\section*{What a leftover gas removes when the next gas arrives}

Gas A is dosed into a reactor and purged, and then gas B is dosed. If some A remains when B enters, the two gases meet over the film and remove extra material. For a reactor with time constant $\tau$, a purge of length $t_p$ and a long B pulse, this guide derives the extra thickness removed per A-to-B switch,
\begin{equation}
\delta=\frac{1}{2}\,k\,p_{A0}\,P_B\,\tau\,e^{-t_p/\tau}.
\label{eq:result}
\end{equation}
Here $p_{A0}$ is the partial pressure of A when its valve closes, $P_B$ is the plateau partial pressure of B, and $k$ is the coefficient of the parasitic etch rate. At each stop marked \textbf{Predict}, cover the lines below it and write down your answer before reading on.

\section*{1. Premises}

\begin{enumerate}
\item The reactor has volume $V$ and uniform temperature $T$. The gas is ideal and well mixed, so each partial pressure has one value throughout the reactor.
\item The pump removes gas at a constant volumetric rate $S$, the same for A and B and the same during purge and pulse.
\item The A valve closes at $t=0$. The B valve opens at $t=t_p$, supplies $F$ molecules per unit time for a time $t_B$, and closes. No B is present before it opens. The purge after the B pulse is taken as unlimited in length.
\item Where A and B are present together, the film loses thickness at the extra rate $k\,p_A\,p_B$, with constant $k$. This loss adds to the self-limited removal of the cycle.
\item The reaction is weak: the gas it consumes is left out of the pressure balances. Section 6 turns this premise into a bound that can be evaluated. Uptake of gas by the self-limited steps is left out as well.
\end{enumerate}

The unit of $k$ is thickness per time and per pressure squared. The product $k\,p_A\,p_B$ is therefore a speed, and its time integral is a thickness.

\section*{2. How much A survives the purge?}

The reactor holds $p_AV/(k_BT)$ molecules of A, where $k_B$ is the Boltzmann constant. The pump removes $p_AS/(k_BT)$ of them per unit time, and none enter after the valve closes.

\textbf{Predict.} Which combination of $V$ and $S$ sets the time scale of the decay?

The molecular balance, multiplied by $k_BT/V$, is
\begin{equation}
\frac{dp_A}{dt}=-\frac{S}{V}\,p_A=-\frac{p_A}{\tau},\qquad \tau=\frac{V}{S}.
\end{equation}
Separating the variables and using $p_A(0)=p_{A0}$ gives
\begin{equation}
p_A(t)=p_{A0}\,e^{-t/\tau}.
\end{equation}
At the end of the purge the remaining pressure is
\begin{equation}
p_i=p_{A0}\,e^{-t_p/\tau}.
\label{eq:pi}
\end{equation}

During the purge $p_B=0$, so the parasitic rate vanishes. The purge contributes no parasitic thickness of its own; it sets the starting value $p_i$ for the next stage.

\section*{3. What happens when B enters?}

Restart the clock with $s=t-t_p$.

\textbf{Predict.} Does A stay at $p_i$ during the B pulse, or does it continue to fall?

The pump is still running and no A is supplied, so the same balance holds:
\begin{equation}
p_A(s)=p_i\,e^{-s/\tau}.
\label{eq:Apulse}
\end{equation}
For B there is now a source as well as a sink:
\begin{equation}
\frac{dp_B}{ds}=\frac{Fk_BT}{V}-\frac{p_B}{\tau}
=\frac{P_B-p_B}{\tau},\qquad P_B=\frac{Fk_BT}{S}.
\end{equation}
The second form follows from $Fk_BT/V=(Fk_BT/S)(S/V)=P_B/\tau$. Multiply by $e^{s/\tau}$ and collect the terms in $p_B$:
\begin{equation}
\frac{d}{ds}\left(p_B\,e^{s/\tau}\right)=\frac{P_B}{\tau}\,e^{s/\tau}.
\end{equation}
Integration from $0$ to $s$ with $p_B(0)=0$ gives $p_B\,e^{s/\tau}=P_B(e^{s/\tau}-1)$, and hence
\begin{equation}
p_B(s)=P_B\left(1-e^{-s/\tau}\right).
\label{eq:Bpulse}
\end{equation}

The same $\tau$ governs the fall of A and the rise of B, because both are set by the exchange of the reactor volume through one pump.

\section*{4. When is the parasitic rate largest?}

\textbf{Predict.} At $s=0$ the pressure of A is at its highest for this pulse. Is the parasitic rate also highest there?

At $s=0$ there is no B, so the rate is zero. At late times A has gone, and the rate tends to zero again. With the abbreviation $u=e^{-s/\tau}$, the product of the two pressures is
\begin{equation}
p_A\,p_B=p_i\,P_B\,u(1-u).
\end{equation}
The derivative of $u(1-u)$ is $1-2u$. It changes from positive to negative at $u=1/2$, so for $t_B>\tau\ln2$ the maximum lies at
\begin{equation}
s=\tau\ln 2,\qquad (p_A\,p_B)_{\max}=\frac{1}{4}\,p_i\,P_B.
\end{equation}
The largest parasitic rate is one quarter of the rate that the leftover pressure $p_i$ and the full plateau $P_B$ would produce together.

\section*{5. The thickness removed}

The extra thickness is the time integral of the extra rate. The part removed while the B valve is open is
\begin{equation}
\delta_1=k\,p_i\,P_B\int_0^{t_B}e^{-s/\tau}\left(1-e^{-s/\tau}\right)ds.
\end{equation}

\textbf{Predict.} If B jumped to its plateau at once, the bracket would equal 1 and a long pulse would give the integral $\tau$. By what factor does the gradual rise reduce it?

Use $u=e^{-s/\tau}$ again. Then $du=-(u/\tau)\,ds$, so $ds=-\tau\,du/u$. The limits $s=0$ and $s=t_B$ become $u=1$ and $u=e^{-t_B/\tau}$. The factor $u$ in the integrand cancels:
\begin{equation}
\int_0^{t_B}e^{-s/\tau}\left(1-e^{-s/\tau}\right)ds
=\tau\int_{e^{-t_B/\tau}}^{1}(1-u)\,du
=\frac{\tau}{2}\left(1-e^{-t_B/\tau}\right)^2.
\label{eq:overlap}
\end{equation}
When the B valve closes, the pressures are $p_i\,e^{-t_B/\tau}$ and $P_B(1-e^{-t_B/\tau})$. Both gases are then pumped out with the time constant $\tau$ and react meanwhile. With $r=s-t_B$, the part removed after the pulse is
\begin{equation}
\delta_2=k\,p_i\,P_B\,e^{-t_B/\tau}\left(1-e^{-t_B/\tau}\right)\int_0^\infty e^{-2r/\tau}\,dr
=\frac{1}{2}\,k\,p_i\,P_B\,\tau\,e^{-t_B/\tau}\left(1-e^{-t_B/\tau}\right).
\end{equation}
Adding the two parts and inserting $p_i$ from Eq.~\eqref{eq:pi} gives the extra thickness per switch,
\begin{equation}
\delta(t_B)=\delta_1+\delta_2=\frac{1}{2}\,k\,p_{A0}\,P_B\,\tau\,e^{-t_p/\tau}\left(1-e^{-t_B/\tau}\right).
\label{eq:finite}
\end{equation}
For a long pulse, $t_B/\tau\to\infty$, the last factor tends to 1 and Eq.~\eqref{eq:result} follows. The gradual rise of B halves the thickness that an instantaneous rise would give.

The two factors have different origins. The factor $e^{-t_p/\tau}$ describes the loss of A before B arrives. The factor $1/2$ describes the overlap after B has arrived, while A is still falling and B is still rising.

\section*{6. How weak is weak?}

The parasitic reaction consumes gas. To bound the effect, let the reaction take place on a film of area $\Sigma$ whose crystal cell has volume $v_c$, and let each removed cell consume $\nu$ molecules of A and $\nu$ molecules of B.

\textbf{Predict.} Does this consumption raise or lower the parasitic thickness?

The film loses $\Sigma k\,p_A\,p_B/v_c$ cells per unit time. Multiplying by $\nu$ gives the molecules of each gas consumed per unit time, and multiplying by $k_BT/V$ turns them into a rate of pressure loss. With tildes for the pressures that include this loss,
\begin{equation}
\frac{d\tilde p_A}{ds}=-\frac{\tilde p_A}{\tau}-\kappa\,\tilde p_A\tilde p_B,\qquad
\frac{d\tilde p_B}{ds}=\frac{P_B-\tilde p_B}{\tau}-\kappa\,\tilde p_A\tilde p_B,\qquad
\kappa=\frac{\nu\,\Sigma\,k\,k_BT}{v_c\,V}.
\end{equation}
Integrating factors turn these equations into
\begin{equation}
\tilde p_A(s)=p_i\,e^{-s/\tau}\exp\left(-\kappa\int_0^s\tilde p_B\,dr\right),
\end{equation}
\begin{equation}
\tilde p_B(s)=\frac{P_B}{\tau}\int_0^s e^{-(s-r)/\tau}\exp\left(-\kappa\int_r^s\tilde p_A\,dr'\right)dr.
\end{equation}
Both pressures are non-negative, so each exponential that contains $\kappa$ is at most 1. Neither pressure exceeds its value without consumption, and the parasitic thickness is lowered.

For a lower bound, use $\tilde p_B\le P_B$ in the first formula. In the second, use $\int\tilde p_A\,dr'\le p_i\tau$. This yields
\begin{equation}
\tilde p_A\ge p_A\,e^{-\kappa P_Bs},\qquad
\tilde p_B\ge p_B\,e^{-\kappa p_i\tau},
\end{equation}
where $p_A$ and $p_B$ are the pressures of Eqs.~\eqref{eq:Apulse} and \eqref{eq:Bpulse}. Since $e^{-x}\ge1-x$,
\begin{equation}
\tilde p_A\,\tilde p_B\ge p_A\,p_B\left(1-\kappa P_Bs-\kappa p_i\tau\right).
\end{equation}
Integrating over a long pulse requires the mean of $s$, weighted with the overlap:
\begin{equation}
\frac{\int_0^\infty s\,e^{-s/\tau}(1-e^{-s/\tau})\,ds}{\int_0^\infty e^{-s/\tau}(1-e^{-s/\tau})\,ds}
=\frac{\tau^2-\tau^2/4}{\tau/2}=\frac{3\tau}{2}.
\end{equation}
If $\tilde\delta$ is the thickness with consumption included, then
\begin{equation}
0\le1-\frac{\tilde\delta}{\delta}\le b,\qquad
b=\kappa\tau\left(\frac{3}{2}P_B+p_i\right).
\label{eq:bound}
\end{equation}
The reaction is weak in the sense of premise 5 when $b\ll1$.

\section*{7. Choosing the purge}

Suppose the parasitic thickness per switch may not exceed $\delta_{\max}$.

\textbf{Predict.} If the permitted thickness is halved, does the required purge double?

Set $\delta=\delta_{\max}$ in Eq.~\eqref{eq:result} and take the logarithm:
\begin{equation}
t_p=\tau\ln\left(\frac{k\,p_{A0}\,P_B\,\tau}{2\,\delta_{\max}}\right).
\label{eq:purge}
\end{equation}
This is a positive time when the argument exceeds 1. Otherwise the limit is met without a purge. Halving $\delta_{\max}$ adds $\tau\ln2$ to the purge, whatever its previous length.

The reactor volume offers a second control. Change $V$ while $S$, $T$, $F$ and $p_{A0}$ stay fixed. Then $P_B$ is unchanged and $\tau$ is proportional to $V$. From $\ln\delta=\ln\tau-t_p/\tau+\text{const}$,
\begin{equation}
\frac{d\ln\delta}{d\ln V}=\frac{d\ln\delta}{d\ln\tau}=1+\frac{t_p}{\tau}.
\label{eq:sens}
\end{equation}
The 1 comes from the duration of the overlap, and $t_p/\tau$ comes from the survival of A through the purge. At fixed purge time a smaller volume lowers both contributions.

\section*{8. Illustration: WF$_6$ carried into a BCl$_3$ pulse on TiO$_2$}

Let A be WF$_6$ and B be BCl$_3$, over a rutile TiO$_2$ film of area 4 cm$^2$. The model reactor has $V=$ 2000 cm$^3$, $S=$ 4000 cm$^3$/s and $T=$ 450 K. The pressures are $p_{A0}=$ 10 Pa and $P_B=$ 20 Pa. The purge lasts 2 s and the BCl$_3$ pulse 3 s.

Three parameters are assumed: the parasitic coefficient $k=$ 0.05 \AA/(s\,Pa$^2$), the consumption $\nu=$ 6 molecules of each gas per removed cell, and a self-limited removal of 2 \AA\ per cycle. The thicknesses and purge times below therefore belong to the model.

\textbf{Step 1: time constant.} $\tau=V/S=$ 0.500 s, so the purge spans 4 time constants.

\textbf{Step 2: leftover WF$_6$.} Equation~\eqref{eq:pi} gives $p_i=$ 0.183 Pa.

\textbf{Predict.} Before using the final formula, estimate the thickness as the rate $k\,p_i\,P_B$ acting for half a time constant.

\textbf{Step 3: parasitic thickness.} That estimate is Eq.~\eqref{eq:result} itself, and it gives
\begin{equation}
\delta=\text{0.0458~\AA\ per switch}.
\end{equation}
This is 2.29 percent of the assumed self-limited removal.

\textbf{Step 4: count in crystal cells.} The compiled lattice constants of rutile at 295 K are $a=$ 4.59308 \AA\ and $c=$ 2.95889 \AA\ (Burdett 1987). The model uses them at the reactor temperature. The tetragonal cell has volume $v_c=a^2c=$ 62.4 \AA$^3$, so the switch removes $\delta/v_c=$ 0.0734 cells per nm$^2$ of film.

\textbf{Step 5: check the premises.} By Eq.~\eqref{eq:finite}, the finite pulse lowers $\delta$ by 0.248 percent. By Eq.~\eqref{eq:bound}, gas consumption lowers it by at most 0.901 percent. Both reductions are small compared with $\delta$ itself.

\textbf{Step 6: improve the cycle.} Let the parasitic share be limited to 0.5 percent of the self-limited removal, so that $\delta_{\max}=$ 0.0100 \AA. Equation~\eqref{eq:purge} then requires
\begin{equation}
t_p=\text{2.76~s},
\end{equation}
which is 0.761 s longer than the original purge. Alternatively, Eq.~\eqref{eq:sens} shows that at the original purge time a small relative reduction of the reactor volume lowers $\delta$ by 5 times that relative amount, to first order.

The parasitic thickness falls exponentially with the purge time, and it falls more steeply in a smaller reactor, which therefore reaches the limit $\delta_{\max}$ after a shorter purge. The curves show Eq.~\eqref{eq:result} for three reactor volumes, with $S=$ 4000 cm$^3$/s, $p_{A0}=$ 10 Pa, $P_B=$ 20 Pa and $k=$ 0.05 \AA/(s\,Pa$^2$) held fixed. The vertical line marks the purge of 2.76 s required in the reactor of 2000 cm$^3$.

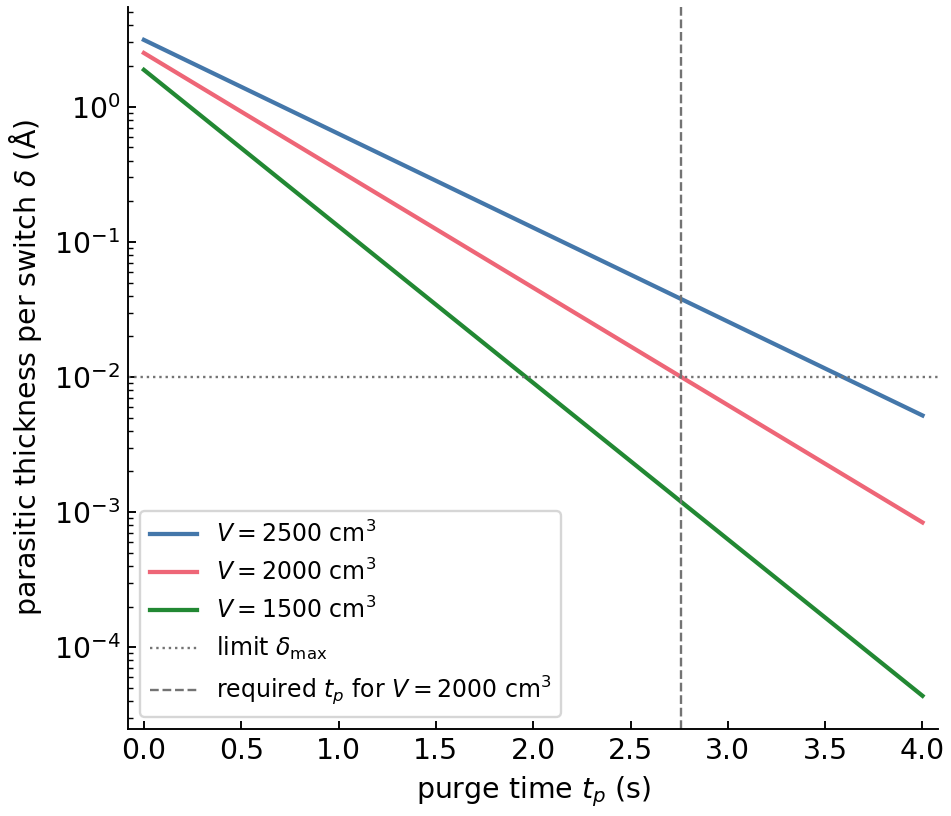

